\section*{Office hours: when does a plugged pore network go dead?}

\textbf{Lecturer.} Take a model porous dielectric film for chip wiring. Its pores form a Bethe network: a tree without loops in which every junction joins $z=6$ pores. A vapour reacts on the pore walls, and its deposit plugs pores at random. Each pore is open with probability $p$, independently of the others. It is \emph{accessible} if it is open and a chain of open pores joins it to the vapour supply. We want the accessible fraction $X_A$.

\textbf{Student.} An infinite tree has infinitely many unknowns. Where would I start?

\textbf{Lecturer.} With eleven pores: one central pore and the five neighbours at each of its two ends. Let $D$ be the probability that the outer end of a neighbour has no route onward to the vapour, independently for each neighbour. A neighbour fails to supply the central pore if it is plugged, or if it is open with a dead outer end:
\begin{equation}
Q = 1-p+pD .
\label{eq:branch}
\end{equation}
The central pore is accessible if it is open and at least one of the ten neighbours supplies it:
\begin{equation}
X = p\left(1-Q^{10}\right).
\label{eq:cluster}
\end{equation}

\textbf{Student.} You multiplied ten probabilities. Can I check that by counting states?

\textbf{Lecturer.} Yes. If $m$ neighbours are open, all of them have dead ends with probability $D^m$. Summing over $m$ gives
\begin{equation}
\sum_{m=0}^{10}\binom{10}{m}p^m(1-p)^{10-m}\left(1-D^m\right)=1-(1-p+pD)^{10},
\end{equation}
which is the bracket in \eqref{eq:cluster}.

\textbf{Student.} Now put the outer ends directly in the vapour, so $D=0$. Then
\begin{equation}
X_0=p\left[1-(1-p)^{10}\right],
\label{eq:finite}
\end{equation}
and that is positive for every $p>0$. Where is your threshold?

\textbf{Lecturer.} Not in that cluster, but in the infinite tree. There, an outer end leads to five more pores, each the start of a branch like the one we have just described. The end is dead if all five fail, so $D=Q^5$ and
\begin{equation}
Q=1-p+pQ^5 .
\label{eq:closure}
\end{equation}
With this closure the eleven pores reproduce the central pore of the infinite tree.

\textbf{Student.} But $Q=1$ solves \eqref{eq:closure} for any $p$. Why not choose that and declare the film dead from the start?

\textbf{Lecturer.} Because the vapour supply selects the root. Build the tree shell by shell, with the outermost ends in the vapour. The failure probabilities are then
\begin{equation}
Q_1=1-p,\qquad Q_{n+1}=1-p+pQ_n^5 .
\end{equation}
The right-hand side does not decrease as $Q_n$ grows, and $Q_1$ is its value at zero. By induction the sequence never falls and never passes the smallest root in $[0,1]$. It therefore converges, and by continuity its limit is that smallest root. We define $X_A$ as the limit of the central pore's accessibility as shells are added.

\textbf{Student.} Then I need the roots of a fifth-degree equation.

\textbf{Lecturer.} Factor out the one you know:
\begin{equation}
Q-1+p-pQ^5=(1-Q)\left[pS(Q)-1\right],\qquad S(Q)=1+Q+Q^2+Q^3+Q^4 .
\end{equation}
On $[0,1]$ the sum $S$ rises from 1 to 5. A root below 1 therefore exists if and only if $1/5<p\le 1$. For $p\le 1/5$ the smallest root is $Q=1$, and $X_A=0$. The threshold is $p_c=1/5$.

\textbf{Student.} You still have not solved for $Q$.

\textbf{Lecturer.} Use $Q$ as the parameter of the curve. Above the threshold $p=1/S=(1-Q)/(1-Q^5)$. Insert this in \eqref{eq:cluster} and use $1-Q^{10}=(1-Q^5)(1+Q^5)$:
\begin{equation}
p=\frac{1-Q}{1-Q^5},\qquad X_A=(1-Q)\left(1+Q^5\right),\qquad 0\le Q<1 .
\label{eq:closed}
\end{equation}
That is the whole curve in closed form.

\textbf{Student.} And time?

\textbf{Lecturer.} Let every pore plug at the same constant rate $k_b$, starting from a fully open film. Then $p=e^{-k_bt}$, and \eqref{eq:closed} gives $k_bt=\ln S(Q)$. The threshold is reached at
\begin{equation}
t_d=\frac{\ln 5}{k_b}.
\end{equation}
For an assumed $k_b=0.01\ \mathrm{s^{-1}}$, $t_d$ is 161 s.

\textbf{Student.} I object. Vapour cannot plug a pore it no longer reaches, so cut-off pores should stay open. Doesn't that spoil $p=e^{-k_bt}$?

\textbf{Lecturer.} It changes the number of open pores, but not $X_A$. Give each pore an independent random clock that rings at rate $k_b$, and let a ring plug the pore if vapour reaches it at that moment. Suppose a chain of open pores reaches the supply at time $t$. Plugging is irreversible, so the same chain was open at all earlier times. Vapour reached each of its pores throughout, and none of their clocks has rung. Conversely, a chain whose clocks have not rung is open. Accessibility is therefore decided by the unrung clocks, whose fraction is $e^{-k_bt}$. In your version, $p$ denotes that fraction.

\textbf{Student.} Show me numbers, with the bare cluster beside the tree.

\textbf{Lecturer.} Here $X_0$ is \eqref{eq:finite} at the same $p$, and the times use the assumed $k_b$. The last row is the limit $Q\to1$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$Q$ & $p$ & $t$ (s) & $X_A$, tree & $X_0$, bare cluster\\
\hline
1/2 & 0.516 & 66.1 & 0.516 & 0.516\\
3/4 & 0.328 & 112 & 0.309 & 0.322\\
9/10 & 0.244 & 141 & 0.159 & 0.229\\
1 & 0.200 & 161 & 0 & 0.179\\
\hline
\end{tabular}
\end{center}

In the last row a fraction 0.200 of the pores is open, yet none is accessible in the infinite tree. The bare cluster still gives 0.179, because its outer ends sit in the vapour.

\textbf{Student.} Does the reaction rate follow $X_A$?

\textbf{Lecturer.} It does if all pores have equal wall area and the wall reaction runs at the same rate per area in every accessible pore. The activity relative to the fresh film is then $X_A$.

\textbf{Student.} So does it fade out gently at the end?

\textbf{Lecturer.} Differentiate along the curve:
\begin{equation}
\frac{dX_A}{d(k_bt)}=\frac{dX_A/dQ}{d\ln S/dQ}\longrightarrow
\begin{cases}
-1/1=-1, & Q\to0,\\
-2/2=-1, & Q\to1 .
\end{cases}
\end{equation}
For $z=6$ the activity reaches zero with the same slope, $-k_b$, with which it started.

The accessible fraction is plotted here against $t/t_d$ for $z=6$, for the infinite tree and for the bare cluster at the same $p=e^{-k_bt}$. The two curves run together at first, then separate: the tree falls to zero at $t=t_d$ without levelling off, while the bare cluster is still at 0.179.

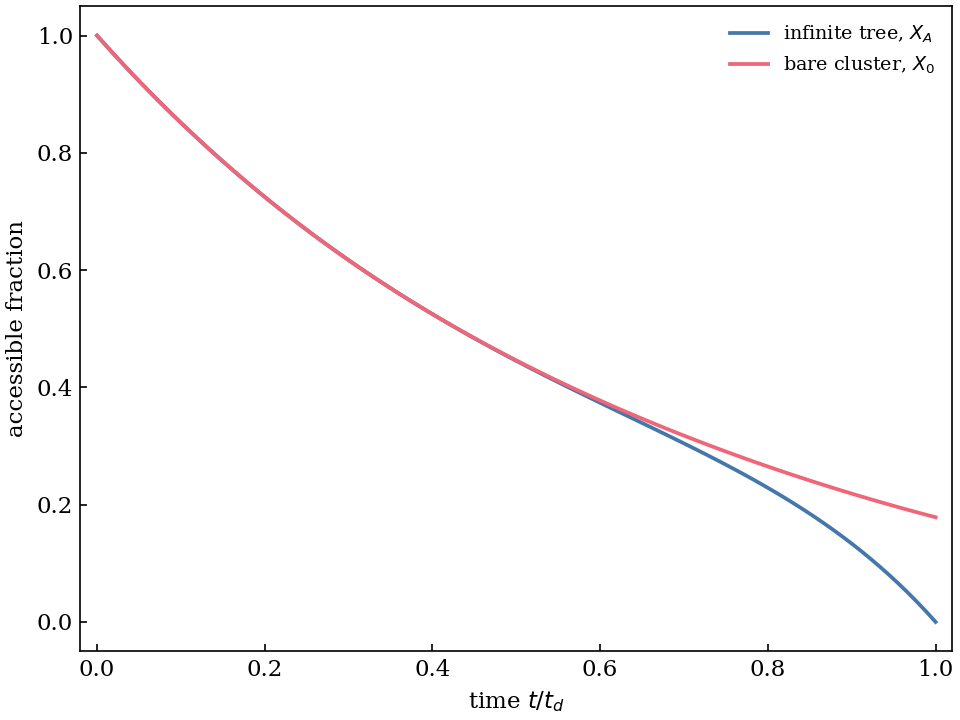

\textbf{Student.} How much of this depends on six?

\textbf{Lecturer.} For any integer $z\ge3$, replace the five onward pores by $z-1$. The same steps give
\begin{equation}
X_A=p\left[1-Q^{2(z-1)}\right],\qquad Q=1-p+pQ^{z-1},
\label{eq:general}
\end{equation}
with $Q$ the smallest root in $[0,1]$. The sum $S$ now has $z-1$ terms and reaches $z-1$ at $Q=1$, hence
\begin{equation}
p_c=\frac{1}{z-1},\qquad t_d=\frac{\ln(z-1)}{k_b}.
\end{equation}
Setting $z=6$ returns our eleven-pore result term by term.

\textbf{Student.} Is there a case where I can write $Q$ directly in terms of $p$?

\textbf{Lecturer.} Take $z=3$, where the cluster has five pores. Then $S=1+Q$, so $Q=(1-p)/p$ for $1/2<p\le1$, and
\begin{equation}
X_A=p\left[1-\left(\frac{1-p}{p}\right)^4\right].
\end{equation}
At $p=1/2$ the bracket vanishes, in agreement with $p_c=1/(z-1)$.